Which slope does an ion beam leave on a mask corner?

Lecturer: Let us fix the premises. A parallel, uniform ion beam travels straight down. Its flux J counts ions per unit time and per unit area perpendicular to the beam. The mask has N atoms per unit volume. The angle θ lies between the beam and the surface normal, so θ = 0 on a flat top. Each ion removes Y(θ) atoms, with

Y(θ) = Y₀ c^(−f) exp[−S(1/c − 1)], c = cos θ, 0 < S < f.

Y depends on the local angle alone. Redeposition and reflected ions are left out.

Student: The power of c raises the yield as the surface tilts, and the exponential lowers it. Why should there be a single peak?

Lecturer: Take the logarithm and differentiate with respect to c:

ln(Y/Y₀) = −f ln c − S(1/c − 1)
d ln Y/dc = −f/c + S/c² = (S − f c)/c².

The denominator is positive, so the sign is that of S − f c. Tilting the surface from θ = 0 to 90° lowers c from 1 to 0. While c > S/f the derivative with respect to c is negative, so Y grows with tilt. Once c < S/f it falls with tilt. Hence there is one maximum, at

cos θ* = S/f.

The condition S < f puts it at a real angle above zero, and S > 0 puts it below 90°. Inserting 1/c = f/S gives the peak value

Y* = Y₀ (f/S)^f exp(S − f).

Student: But a tilted surface catches fewer ions per unit area. Shouldn't we maximise Y cos θ instead?

Lecturer: That product governs the speed along the normal. A tilted surface receives J cos θ ions per unit of its own area and time, so it recedes along its normal at

Vₙ = J cos θ Y(θ)/N.

Now follow the height h(x,t) at a fixed horizontal position x. If a plane moves a distance d along its normal, its height at fixed x changes by d/cos θ. The recession along the beam is therefore

R = Vₙ/cos θ = J Y(θ)/N.

The two cosines cancel. Maximising Vₙ would replace f by f − 1 in the derivative and give cos θ = S/(f − 1), if S < f − 1. That is a different angle. The evolution of h(x,t) contains R, so the peak of Y is the one that matters here.

Student: Fine. How does a slope travel sideways if the ions come straight down?

Lecturer: Let the surface descend to the right, and write ∂h/∂x = −q with q = tan θ ≥ 0. Treat R as a function of q. Then

∂h/∂t = −R(q).

Differentiate with respect to x on a smooth part of the profile. The left side becomes −∂q/∂t and the right side −R′(q) ∂q/∂x, so

∂q/∂t − R′(q) ∂q/∂x = 0.

Thus q stays constant along a path with dx/dt = −R′(q). Since dq/dθ = 1/cos²θ,

dx/dt = −(J/N) cos²θ dY/dθ.

The sideways speed is (J/N) cos²θ |dY/dθ|. Slopes gentler than θ* travel uphill, here to the left. Steeper ones travel downhill. The slope θ* stays at its x while its height falls.

Student: Then you're finished: θ* stands still, so the corner becomes a flat facet at θ*.

Lecturer: That doesn't follow yet. Standing still says that this slope does not leave. It does not say how much of the surface has it. We have to solve the corner problem.

Put the mask at x < 0 with its top at h = 0. For x > 0 let a side wall descend as h = −Qx, with Q > q* = tan θ*. The wall continues downward without end. We shall let Q grow without bound at the finish, which makes the wall vertical.

Student: At the corner ∂h/∂x doesn't exist. Your differential equation is silent there.

Lecturer: So one more premise is needed. Add a small smoothing term ε ∂²h/∂x², with ε > 0, to the right side of the height equation, and take the limit ε → 0. This defines the viscosity solution. For a continuous rate R and a concave initial profile with bounded slopes, Hopf's formula gives that solution. Here it reads

h(x,t) = min over 0 ≤ q ≤ Q of [−q x − t R(q)].

Student: Where does that come from geometrically?

Lecturer: At t = 0 the corner is the region under all planes h = −q x with 0 ≤ q ≤ Q. On the left the lowest plane is q = 0, and on the right it is q = Q, so the minimum reproduces the starting profile. Each plane by itself recedes by t R(q). Solutions that are ordered at the start stay ordered, so the surface cannot rise above any of these receding planes. Hopf's formula adds that it coincides with their lower envelope.

Let a = −x > 0 be the distance from the original edge into the mask, and D = −h the depth below the original top. Then

D(a,t) = max over q of [t R(q) − q a].

Where D has a derivative, ∂D/∂a = −q, with q the value that wins the maximum. That winning q is the local slope.

Student: Could a slope steeper than θ* win?

Lecturer: No. For q > q* we have R(q) < R(q*) and q a > q* a. Both changes lower the bracket, so q* beats it. Every slope found above the mask region obeys q ≤ q*, whatever Q > q* was chosen.

At a = 0 the maximum is t R*, where R* = J Y*/N. For x > 0 the depth is at least Qx, which grows without bound as Q → ∞. The wall then becomes vertical at x = 0, with its top at depth t R*.

Student: And the flat top? It has q = 0, which also makes R′ vanish.

Lecturer: It survives far from the edge. The flat top recedes by t R₀, with R₀ = J Y₀/N. A slope q > 0 beats it at distance a if t R(q) − q a > t R₀, that is, if

a/t < [R(q) − R₀]/q.

Call the largest value of the right side vₑ, reached at q = qₑ. As q → 0 the ratio tends to R′(0) = 0. It is positive up to q*, because R rises there. At q* its derivative is −(R* − R₀)/q*², which is negative. Beyond q* the numerator is smaller and the denominator larger. So the maximum lies strictly between 0 and q*, and setting the derivative to zero gives

R′(qₑ) = [R(qₑ) − R₀]/qₑ = vₑ.

For a > vₑ t the top is flat. For a < vₑ t it has been replaced by a sloping strip, whose upper edge moves into the mask at speed vₑ.

Student: Which slopes does the strip contain?

Lecturer: Write ξ = a/t < vₑ, and let q win at ξ. Because q wins at ξ and qₑ wins, tied with the flat top, at vₑ,

R(q) − qξ ≥ R(qₑ) − qₑξ
R(qₑ) − qₑvₑ ≥ R(q) − q vₑ.

Adding them gives (q − qₑ)(vₑ − ξ) ≥ 0, hence q ≥ qₑ. The strip's slopes lie between qₑ and q*. Inside it the maximum is stationary, so R′(q) = a/t. This is the sideways motion we found before: slope q sits at distance R′(q)t from the wall.

Student: Then different distances have different slopes. At finite time your facet isn't flat!

Lecturer: Correct, it is curved. Now hold the distance a fixed and let time run. The winning q must do at least as well as q*:

R(q) − q a/t ≥ R* − q* a/t.

Dropping the negative term on the left gives R(q) ≥ R* − q* a/t. As t → ∞ the right side tends to R*. Since q ≤ q* and R rises strictly up to q*, q must tend to q*. So at every fixed distance from the wall the slope approaches θ*. That is the sense in which the convex corner selects a persistent facet at cos θ* = S/f.

Student: Give me numbers for silicon under gallium ions.

Lecturer: Take a silicon mesa edge as the mask corner, milled by Ga⁺ at 30 keV with a current density of 1 mA/cm². For a model of this target I assume N = 5 × 10²² atoms per cm³, Y₀ = 2.5, f = 2 and S = 0.4. The beam energy enters through the three yield parameters. Each ion carries one elementary charge e, so J is the current density divided by e, or 6.24 × 10¹⁵ ions per cm² and second.

The peak lies at θ* = arccos(S/f) = 78.5°, where Y* = 12.6. The flat top recedes at R₀ = 3.12 nm/s and the top of the wall at R* = 15.8 nm/s.

Solving the condition for qₑ gives an angle of 69.7° at the upper edge of the strip. This edge moves into the mask at vₑ = 3.36 nm/s. After 60 s it is 202 nm from the wall. The flat top has then dropped by 187 nm and the top of the wall by 945 nm.

Compared with a flat facet at θ* rising from the same wall top, the mask surface lies lower all along the strip and reaches the flat top farther from the wall. Both profiles are drawn at t = 60 s for this beam, with f = 2 and S = 0.4. They run together near the wall at x = 0, and the surface bends away from the facet towards the upper edge of the strip.

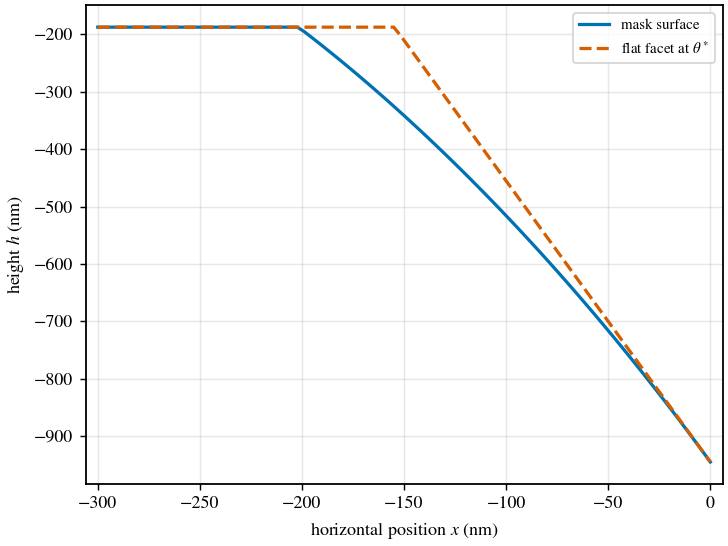

Student: And the approach to θ*?

Lecturer: Look 50 nm from the wall and solve R′(q) = a/t. After 60 s the local angle is 76.8°, at a depth of 716 nm. After 600 s the angle is 78.3°. The second value is closer to the model's selected angle, θ* = 78.5°.